# Spin-orbit variance of $4d^4 \to 4d^3 4f$ in Gd$^{24+}$: the spectator count

## Conventions

- Lower configuration $l^N$, upper configuration $l^{N-1}l'$, with $l'=l\pm1$. Here $l=2$, $l'=3$, $N=4$: one electron jumps, three are spectators.
- $a=l(l+1)=6$, $b=l'(l'+1)=12$. Angular momenta are in units of $\hbar$.
- Premises: no configuration mixing, one set of orbitals for both configurations, and the same spin-orbit constant $z$ for $4d$ in both. The constant for $4f$ is $z'$.
- $H=G+S$. $G$ holds the configuration energies and the Coulomb interaction; $S$ is the spin-orbit operator, a sum of one-electron terms $z\,\mathbf l\cdot\mathbf s$ or $z'\,\mathbf l'\cdot\mathbf s$.
- $D_q$ is the part of the electric dipole operator that takes $l$ to $l'$. Each transition energy $E_f-E_i$ has the weight $\sum_q|\langle f|D_q|i\rangle|^2$, summed over all magnetic states.
- $v$ is the part of the weighted variance due to $S$.

Model values: assumed $z=$ 1.5 eV and assumed $z'=$ 0.3 eV. All energies below belong to this model.

## Wrong attempt (the answer is false)

**W1.** For one jumping electron,
$$v_1=\tfrac14\left[a z^2+b z'^2-(a+b-2)zz'\right].$$

**W2.** Let $t$ be the mean strength out of one occupied $4d$ state. Each of the $N$ electrons can jump, so the mean second moment per lower state, before normalisation, is $N v_1 t$.

**W3.** Divide by the strength $t$:
$$v=\frac{N v_1 t}{t}=N v_1 .$$

With $N=4$ this gives $v=$ 7.38 eV², a standard deviation of 2.72 eV. **Wrong.**

## Symptom

Switch $G$'s Coulomb part off. $v$ is built from $S$ and $D_q$ alone (shown in step 2 below), so it must not change.

Now every electron has its own $j$ and its own energy. The spectators' energies cancel in $E_f-E_i$. Relative to the configuration difference, three transition energies remain:

| Jump | Shift |
|---|---|
| $d_{3/2}\to f_{5/2}$ | $\tfrac32 z-2z'$ |
| $d_{5/2}\to f_{5/2}$ | $-z-2z'$ |
| $d_{5/2}\to f_{7/2}$ | $-z+\tfrac32 z'$ |

For $5z>7z'$, which the model values satisfy, the first shift is the highest and the second the lowest. The span is $\Delta=\tfrac52 z=$ 3.75 eV.

Any distribution confined to a span $\Delta$ has variance at most $\Delta^2/4$ (Popoviciu's inequality), here 3.52 eV². The attempt claims 7.38 eV². No set of line strengths can produce that.

## Faulty line

W3. The numerator counts $N$ possible jumps; the denominator counts one. The total strength per lower state is $Nt$, not $t$.

## Mended derivation

**1. Moments as traces.** Within the two configurations,
$$\langle f|[H,D_q]|i\rangle=(E_f-E_i)\langle f|D_q|i\rangle .$$
The weighted second moment is therefore
$$M_2=\frac{\sum_q\mathrm{Tr}\left([H,D_q]^\dagger[H,D_q]\right)}{\sum_q\mathrm{Tr}\left(D_q^\dagger D_q\right)},$$
with traces over the states of $l^N$. The mean is
$$M_1=\frac{\sum_q\mathrm{Tr}\left(D_q^\dagger[H,D_q]\right)}{\sum_q\mathrm{Tr}\left(D_q^\dagger D_q\right)}.$$

**2. Separate $S$ from $G$.** Each term of $S$ is linear in one Cartesian spin component. Rotating all spins by $\pi$ about a perpendicular axis reverses that term and leaves $G$, $D_q$ and the trace unchanged. Traces linear in $S$ thus vanish: $S$ does not shift $M_1$, and $M_2$ has no $G$–$S$ cross term. Hence the variance is the variance from $G$ plus
$$v=\frac{\sum_q\mathrm{Tr}\left([S,D_q]^\dagger[S,D_q]\right)}{\sum_q\mathrm{Tr}\left(D_q^\dagger D_q\right)} .$$

**3. Count the spectators.** Let $c_m$ remove an electron from $l$-state $m$ and $f_\mu^\dagger$ create one in $l'$-state $\mu$. Then
$$D_q=\sum_{\mu m}(d_q)_{\mu m}f_\mu^\dagger c_m,\qquad [S,D_q]=\sum_{\mu m}(x_q)_{\mu m}f_\mu^\dagger c_m,$$
$$x_q=z'(\mathbf l'\cdot\mathbf s)d_q-z\,d_q(\mathbf l\cdot\mathbf s).$$
The $l'$ shell is empty in $l^N$. The $l$ shell has $g=4l+2$ states, and
$$\mathrm{Tr}\left(c_m^\dagger c_{m'}\right)=\binom{g-1}{N-1}\delta_{mm'},$$
the number of ways to place the other $N-1$ electrons. This factor stands in the numerator **and** in the denominator:
$$v=\frac{\binom{g-1}{N-1}\sum_q\mathrm{tr}(x_q^\dagger x_q)}{\binom{g-1}{N-1}\sum_q\mathrm{tr}(d_q^\dagger d_q)}=\frac{\sum_q\mathrm{tr}(x_q^\dagger x_q)}{\sum_q\mathrm{tr}(d_q^\dagger d_q)} .$$
$N$ has dropped out. What remains is a one-electron ratio.

**4. Square terms.** The spin average is $\tfrac12\mathrm{tr}(s_is_j)=\tfrac14\delta_{ij}$. With $\sum_i l_i^2=a$ and $\sum_i l_i'^2=b$, the square terms give $\tfrac14 a z^2$ and $\tfrac14 b z'^2$.

**5. Cross term.** $d_q$ is a rank-1 tensor in orbital space, so $\sum_i[L_i,[L_i,d_q]]=2d_q$. Written out:
$$b\,d_q+a\,d_q-2\sum_i l_i'd_ql_i=2d_q
\;\Rightarrow\;
\sum_i l_i'd_ql_i=\tfrac12(a+b-2)d_q .$$
The two equal cross terms in $x_q^\dagger x_q$ contribute
$$-2zz'\cdot\tfrac14\cdot\tfrac12(a+b-2)=-\tfrac14(a+b-2)zz' .$$

**6. Result.**
$$\boxed{v=\tfrac14\left[a z^2+b z'^2-(a+b-2)zz'\right]\quad\text{for every } 1\le N\le 4l+2}$$

For $d\to f$: $v=\tfrac32z^2+3z'^2-4zz'$.

## Check with the three lines

One-electron strengths are proportional to
$$(2j+1)(2j'+1)\begin{Bmatrix}j&1&j'\\l'&\tfrac12&l\end{Bmatrix}^2 .$$
In the order of the table, the normalised weights are $\tfrac25,\ \tfrac1{35},\ \tfrac47$. The weighted mean shift is zero, and the weighted mean square is
$$\tfrac25\left(\tfrac32z-2z'\right)^2+\tfrac1{35}\left(z+2z'\right)^2+\tfrac47\left(\tfrac32z'-z\right)^2=\tfrac32z^2+3z'^2-4zz' .$$

For $4d^4$, let $k$ electrons occupy $d_{3/2}$ and $4-k$ occupy $d_{5/2}$. There are $\binom4k\binom6{4-k}$ such states. Summed over them, the occupation of each single $4d$ state is $\binom93$, for both values of $j$. The three weights keep their ratios, and so $v$ keeps its value.

## Size of the error

| | Wrong | Mended |
|---|---|---|
| $v$ (eV²) | 7.38 | 1.84 |
| $\sqrt v$ (eV) | 2.72 | 1.36 |

- The mended variance lies below the bound $\Delta^2/4$.
- The slip makes $v$ too large by the factor $N=4$ and $\sqrt v$ by the factor 2.
- By step 2 the variance from $G$ adds to $v$. The slip therefore raises the total variance by $(N-1)v=$ 5.54 eV², whatever the Coulomb part is.

The mended variance stays below the bound $\Delta^2/4$ over the whole range shown, while the wrong one exceeds it at small $z'$, including the model value, and falls below it at larger $z'$. Both are plotted against $z'$ for $4d^4$, with $z=$ 1.5 eV held fixed. Where the wrong curve lies under the bound, the slip is still there, but the bound alone no longer exposes it.

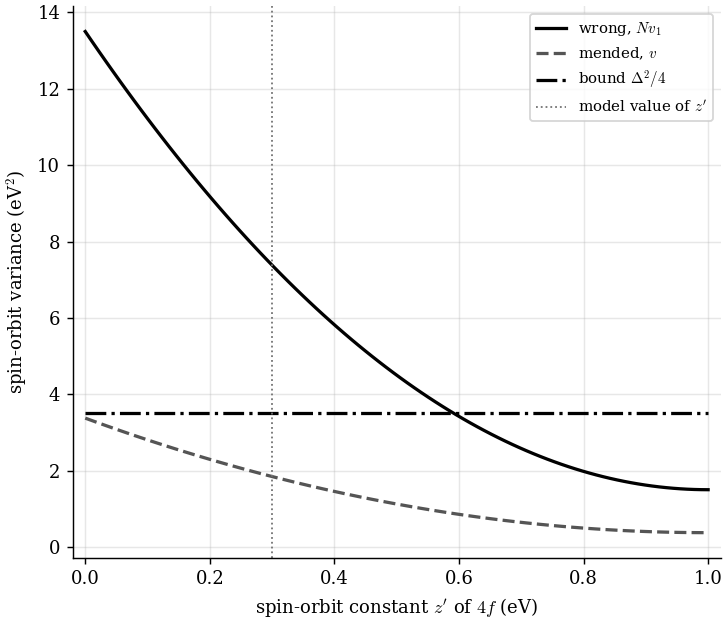

